# The Machlup spectrum of random telegraph noise in a resistive memory cell

## Result and conventions

Consider a model HfO$_2$ resistive memory cell at constant read voltage. A defect beside the narrowest part of its conducting filament has two configurations, called state 1 and state 2. The cell carries the current $I_1$ in state 1 and $I_2$ in state 2, and it jumps between these values without delay. The step is $\Delta I=I_1-I_2$, and the mean dwell times in the two states are $t_1$ and $t_2$. If the switching is a stationary two-state Markov process, the current noise is

$$
S(f)=\frac{4\,\Delta I^2}{(t_1+t_2)\left[\left(\dfrac1{t_1}+\dfrac1{t_2}\right)^2+(2\pi f)^2\right]},\qquad f>0 .
$$

This is the Machlup spectrum. The text derives it twice: first from the decay of correlations, then from the times of the jumps.

The following conventions hold throughout.

- Angle brackets denote an average over many records, and $\delta I(t)=I(t)-\langle I\rangle$.
- The angular frequency is $\omega=2\pi f$.
- The spectrum is one-sided: it is defined for positive frequencies, and its integral over them is the variance of the current.
- The total switching rate is $\kappa=1/t_1+1/t_2$.

In terms of a record of length $T_r$, the spectrum is

$$
S(f)=\lim_{T_r\to\infty}\frac{2}{T_r}\left\langle\left|\int_0^{T_r}\delta I(t)\,e^{-i\omega t}\,dt\right|^2\right\rangle .
$$

## Derivation 1: rate equation and autocovariance

**Step 1: occupation probabilities.** In a Markov process the probability per unit time of leaving a state depends on that state alone. The rate out of state 1 is $1/t_1$, and the rate out of state 2 is $1/t_2$. The probability $P_1(t)$ of finding the defect in state 1 therefore obeys

$$
\frac{dP_1}{dt}=-\frac{P_1}{t_1}+\frac{1-P_1}{t_2}=\frac1{t_2}-\kappa P_1 .
$$

Setting the derivative to zero gives the stationary probabilities

$$
p_1=\frac{t_1}{t_1+t_2},\qquad p_2=\frac{t_2}{t_1+t_2}.
$$

**Step 2: memory of the starting state.** Suppose the defect is known to be in state 1 at time zero. The rate equation is then solved with $P_1(0)=1$, and the probability of finding state 1 again after a delay $\tau\ge0$ is

$$
P_{11}(\tau)=p_1+p_2\,e^{-\kappa\tau}.
$$

The decay rate is the sum of the two switching rates, because $P_1$ enters the rate equation with the coefficient $-(1/t_1+1/t_2)=-\kappa$.

**Step 3: autocovariance.** Write the current as $I(t)=I_2+\Delta I\,X(t)$, where $X=1$ in state 1 and $X=0$ in state 2. The product $X(0)X(\tau)$ equals one when both observations find state 1, and zero otherwise. Its average is $p_1P_{11}(\tau)$. Subtracting the squared mean $p_1^2$ gives

$$
C(\tau)=\langle\delta I(0)\,\delta I(\tau)\rangle
=\Delta I^2\left[p_1P_{11}(\tau)-p_1^2\right]
=\Delta I^2p_1p_2\,e^{-\kappa\tau}.
$$

Stationarity makes $C$ an even function of the delay, so for either sign of $\tau$ the exponent is $-\kappa|\tau|$.

**Step 4: Fourier transform.** The autocovariance is integrable, so the Wiener–Khinchin theorem applies. In the one-sided convention it reads

$$
S(f)=4\int_0^\infty C(\tau)\cos(\omega\tau)\,d\tau
=4\,\Delta I^2p_1p_2\,\frac{\kappa}{\kappa^2+\omega^2}.
$$

The prefactor simplifies through

$$
p_1p_2\,\kappa=\frac{t_1t_2}{(t_1+t_2)^2}\,\frac{t_1+t_2}{t_1t_2}=\frac1{t_1+t_2}.
$$

Inserting this product yields the Machlup spectrum.

## Derivation 2: the record as a train of jumps

This route starts from the dwell times. Successive dwell times are independent, and those in state $j$ follow an exponential distribution with mean $t_j$. The spectrum comes directly from its definition as a squared Fourier amplitude, without a rate equation or an autocovariance of the current.

**Step 1: from current to jumps.** Let jump $k$ occur at time $\theta_k$. Give it the sign $s_k=+1$ if it enters state 1 and $s_k=-1$ if it enters state 2. Between jumps the current is constant, so integration by parts gives

$$
i\omega\int_0^{T_r}\delta I\,e^{-i\omega t}dt
=\delta I(0)-\delta I(T_r)e^{-i\omega T_r}+\Delta I\,J,
\qquad J=\sum_k s_k e^{-i\omega\theta_k}.
$$

The two end terms together have a magnitude of at most $2|\Delta I|$, whatever the record length. Their contribution to the root-mean-square amplitude, divided by $\sqrt{T_r}$, vanishes for long records. Hence

$$
S(f)=\frac{2\,\Delta I^2}{\omega^2}\lim_{T_r\to\infty}\frac{\langle|J|^2\rangle}{T_r}.
$$

**Step 2: each jump with itself.** One full cycle consists of a dwell in state 1 and a dwell in state 2. It lasts $t_1+t_2$ on average and contains one jump of each sign. In a stationary record, jumps of each sign therefore occur at the rate $\nu=1/(t_1+t_2)$. Each jump contributes one to $|J|^2$ when paired with itself, which gives $2\nu T_r$ on average.

**Step 3: each jump with later jumps.** The other contributions come from pairs of different jumps:

$$
2\,\mathrm{Re}\sum_{j<k}s_js_k\,e^{-i\omega(\theta_k-\theta_j)} .
$$

Start at a jump into state 1. The next jump follows after one dwell in state 1 and has the opposite sign. The one after that follows after a further dwell in state 2 and has the original sign, and so on. Let $h_1(\tau)\,d\tau$ be the mean sum of the sign products $s_js_k$ for later jumps with delays between $\tau$ and $\tau+d\tau$.

The Laplace transform turns sums of independent dwell times into products. For an exponential dwell time with mean $t_j$ it is

$$
\varphi_j(p)=\langle e^{-p\,\times\,\text{dwell time}}\rangle=\frac1{1+pt_j},\qquad p>0 .
$$

The alternating sequence of jumps then gives a geometric series:

$$
H_1(p)=-\varphi_1+\varphi_1\varphi_2-\varphi_1^2\varphi_2+\dots
=-\frac{\varphi_1(1-\varphi_2)}{1-\varphi_1\varphi_2}.
$$

Substitute the exponential forms and multiply numerator and denominator by $(1+pt_1)(1+pt_2)$:

$$
H_1(p)=-\frac{pt_2}{p(t_1+t_2)+p^2t_1t_2}=-\frac{1/t_1}{p+\kappa}.
$$

This is the transform of $h_1(\tau)=-e^{-\kappa\tau}/t_1$. Exchanging the labels gives $h_2(\tau)=-e^{-\kappa\tau}/t_2$ for a start at a jump into state 2. Their sum is

$$
h_1(\tau)+h_2(\tau)=-\kappa\,e^{-\kappa\tau}.
$$

The negative sign expresses the alternation of the jumps: an upward step must be followed by a downward step before another upward step can occur.

**Step 4: long records.** In a record of length $T_r$, a pair with delay $\tau$ can start during a time $T_r-\tau$. The mean of $|J|^2$ per unit time is thus

$$
\frac{\langle|J|^2\rangle}{T_r}=2\nu-2\nu\int_0^{T_r}\left(1-\frac{\tau}{T_r}\right)\kappa\,e^{-\kappa\tau}\cos(\omega\tau)\,d\tau .
$$

Since $\tau e^{-\kappa\tau}$ is integrable, the term with $\tau/T_r$ vanishes in the limit. What remains is

$$
\lim_{T_r\to\infty}\frac{\langle|J|^2\rangle}{T_r}
=2\nu\left(1-\frac{\kappa^2}{\kappa^2+\omega^2}\right)
=\frac{2\nu\,\omega^2}{\kappa^2+\omega^2}.
$$

Inserting this in the result of Step 1 cancels $\omega^2$:

$$
S(f)=\frac{4\,\Delta I^2\,\nu}{\kappa^2+\omega^2}.
$$

With $\nu=1/(t_1+t_2)$ this is again the Machlup spectrum.

## What each route assumes

Both routes assume two fixed current levels, instantaneous jumps and stationary statistics. They differ in how they introduce the randomness.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Starting point | Constant rates out of each state | Independent dwell times with exponential distributions |
| Quantity followed | Probability of the state | Times and signs of the jumps |
| Link to the spectrum | Wiener–Khinchin theorem for an integrable autocovariance | Definition by the squared Fourier amplitude |
| Origin of $\kappa$ | Relaxation of the occupation | Correlation between alternating jumps |

The two statements of randomness are equivalent here. A constant escape rate $1/t_j$ gives a survival probability $e^{-t/t_j}$, which is the exponential dwell law.

The mean dwell times alone do not fix the spectrum. To see this, let each dwell consist of two independent exponential stages of mean $t/2$, with equal mean dwell times $t_1=t_2=t$. The current stays constant during both stages. The transform of a dwell is now $\varphi=(1+pt/2)^{-2}$, and the series of Derivation 2 becomes $H_1=H_2=-\varphi/(1+\varphi)$. Its poles have negative real parts, so the pair correlation decays and the long-record limit exists. Setting $p=i\omega$ and $y=\omega t/2$ gives

$$
S(f)=\frac{2\,\Delta I^2}{t\,\omega^2}\,\mathrm{Re}\,\frac{1-\varphi}{1+\varphi}
=\frac{\Delta I^2\,t}{2}\,\frac{2+y^2}{4+y^4}.
$$

As $f\to0$ this tends to $\Delta I^2t/4$, whereas the Machlup spectrum with the same mean dwell times tends to $\Delta I^2t/2$. The more regular switching halves the low-frequency plateau.

## What fixes the ratio of dwell times

In the stationary state, jumps from 1 to 2 are as frequent as jumps from 2 to 1. This gives $p_1/t_1=p_2/t_2$, or $t_1/t_2=p_1/p_2$. The balance holds with or without thermal equilibrium, and it does not by itself supply a Boltzmann factor.

**One heat bath.** Suppose the defect changes configuration by exchanging energy with a single bath at temperature $T$. Let $F_1$ and $F_2$ be the free energies of the two configurations at the applied voltage. If the rates obey local detailed balance, then

$$
\frac{t_1}{t_2}=\exp\!\left(\frac{F_2-F_1}{k_BT}\right).
$$

The configuration with the lower free energy has the longer mean dwell time.

**Two electrodes.** Now let the two states be a nondegenerate electron level that is empty (state 1) or occupied (state 2). The level at energy $\varepsilon$ exchanges electrons with the left and right electrodes by weak elastic tunnelling, with equal rate constants $\Gamma$. Filling requires an occupied electrode state, and emptying requires a vacant one:

$$
\frac1{t_1}=\Gamma(f_L+f_R),\qquad
\frac1{t_2}=\Gamma(2-f_L-f_R).
$$

Here $f_L$ and $f_R$ are the Fermi functions of the electrodes at energy $\varepsilon$. The ratio is

$$
\frac{t_1}{t_2}=\frac{2-f_L-f_R}{f_L+f_R}.
$$

At zero voltage both electrodes have the electrochemical potential $\mu$, and the ratio reduces to $\exp[(\varepsilon-\mu)/k_BT]$. A voltage $V$ shifts the two potentials to $\mu\pm qV/2$, with $\varepsilon-\mu$ held fixed.

Take an assumed temperature of 350 K, an assumed level position $\varepsilon-\mu$ of 30 meV and an assumed voltage of 0.2 V. The ratio falls from 2.70 at zero voltage to 1.16 under bias. For constant rates the Machlup spectrum still applies, but its dwell-time ratio is no longer the zero-voltage Boltzmann factor.

## Worked example

Return to the defect with one heat bath. Keep the assumed temperature, and let $F_2-F_1$ have the assumed value 30 meV at the read voltage. The remaining model parameters are also assumed: $t_2$ is 0.002 s, $I_1$ is 5 × 10⁻⁶ A and $I_2$ is 4.5 × 10⁻⁶ A.

**Dwell times and corner.** Local detailed balance gives $t_1$ = 0.00541 s. The total switching rate is $\kappa$ = 685 s$^{-1}$. The spectrum falls to half its plateau where $\omega=\kappa$, which defines the corner frequency

$$
f_c=\frac{\kappa}{2\pi}.
$$

For this cell $f_c$ is 109 Hz.

**Plateau and tail.** With the corner frequency, the spectrum takes the form

$$
S(f)=\frac{S_0}{1+(f/f_c)^2},\qquad
S_0=\frac{4\,\Delta I^2}{(t_1+t_2)\kappa^2}.
$$

| Frequency | $S$ in A$^2$/Hz |
|---|---|
| $f\to0$ | 2.88 × 10⁻¹⁶ |
| $f_c$ | 1.44 × 10⁻¹⁶ |
| $10f_c$ | 2.85 × 10⁻¹⁸ |

Far above the corner, $S$ approaches $4\Delta I^2/[(t_1+t_2)\omega^2]$. The tail thus depends on the step and the cycle time, while the plateau also depends on how that cycle time is divided between the states.

**Total fluctuation.** Integrating the spectrum over all positive frequencies gives

$$
\int_0^\infty S(f)\,df=\Delta I^2\,\frac{t_1t_2}{(t_1+t_2)^2}.
$$

The corresponding root-mean-square current is 2.22 × 10⁻⁷ A.

**Comparison with shot noise.** Independent, Poisson-distributed electron transfers with mean current $\langle I\rangle$ have the one-sided spectrum $2q\langle I\rangle$. Equating this level to the Machlup spectrum gives

$$
f_x=\frac1{2\pi}\sqrt{\frac{4\,\Delta I^2}{(t_1+t_2)\,2q\langle I\rangle}-\kappa^2}.
$$

In the model cell $\langle I\rangle$ is 4.87 × 10⁻⁶ A and $f_x$ is 1.48 × 10⁶ Hz. Since $S(f)$ decreases with frequency, telegraph noise exceeds this shot-noise level at every frequency below $f_x$.

The telegraph noise is flat well below the corner frequency $f_c$, then falls as $1/f^2$ and meets the shot-noise level at $f_x$, far above the corner. The figure shows the Machlup spectrum of the model cell and the level $2q\langle I\rangle$, with $t_1$ = 0.00541 s, $t_2$ = 0.002 s and $\Delta I$ = 5.00 × 10⁻⁷ A held fixed.

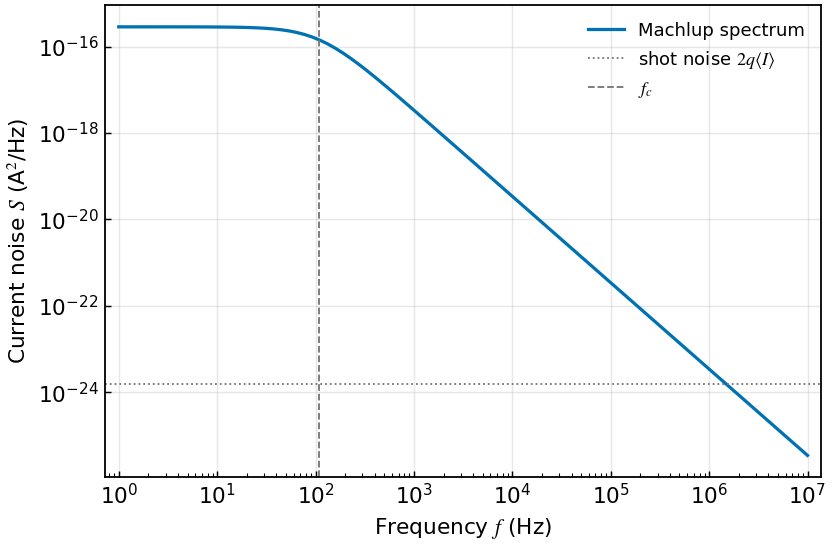

## Recovering the dwell times from a spectrum

The step $\Delta I$, the plateau $S_0$ and the corner frequency determine the two dwell times, but not which time belongs to which state. From Derivation 1,

$$
p_1p_2=\frac{S_0\,\kappa}{4\,\Delta I^2},\qquad p_1+p_2=1 .
$$

The two probabilities are therefore

$$
p_\pm=\frac12\left(1\pm\sqrt{1-\frac{S_0\,\kappa}{\Delta I^2}}\right).
$$

Once they are assigned, $t_1=1/(\kappa p_2)$ and $t_2=1/(\kappa p_1)$. Exchanging $t_1$ and $t_2$ leaves the spectrum unchanged, so the assignment needs another observation. The mean current supplies it through $p_1=(\langle I\rangle-I_2)/\Delta I$, provided that the two current levels are known.

## Problems

**1.** A made-up spectrum has a plateau of 10⁻¹⁶ A$^2$/Hz and a corner at 200 Hz. The current step is 4 × 10⁻⁷ A, and the mean current lies closer to $I_1$ than to $I_2$. Find the dwell times.

*Solution.* The corner gives $\kappa=2\pi f_c$ = 1260 s$^{-1}$, and the plateau gives $p_1p_2$ = 0.196. The position of the mean current selects the larger root for state 1, so $p_1$ = 0.732. Hence $t_1$ = 0.00297 s and $t_2$ = 0.00109 s.

**2.** Up to which frequency must the spectrum in the worked example be integrated to collect nine tenths of the variance?

*Solution.* The fraction of the variance between zero and a frequency $B$ is

$$
\frac2\pi\arctan\frac{B}{f_c}.
$$

Setting it to $9/10$ gives $B=f_c\tan(9\pi/20)$, which is 688 Hz.

**3.** At fixed $\Delta I$ and fixed corner frequency, which ratio of dwell times gives the largest plateau?

*Solution.* The plateau is $S_0=4\Delta I^2p_1(1-p_1)/\kappa$. The product $p_1(1-p_1)$ is largest at $p_1=1/2$, so the plateau is largest for $t_1=t_2$ and equals $\Delta I^2/\kappa$.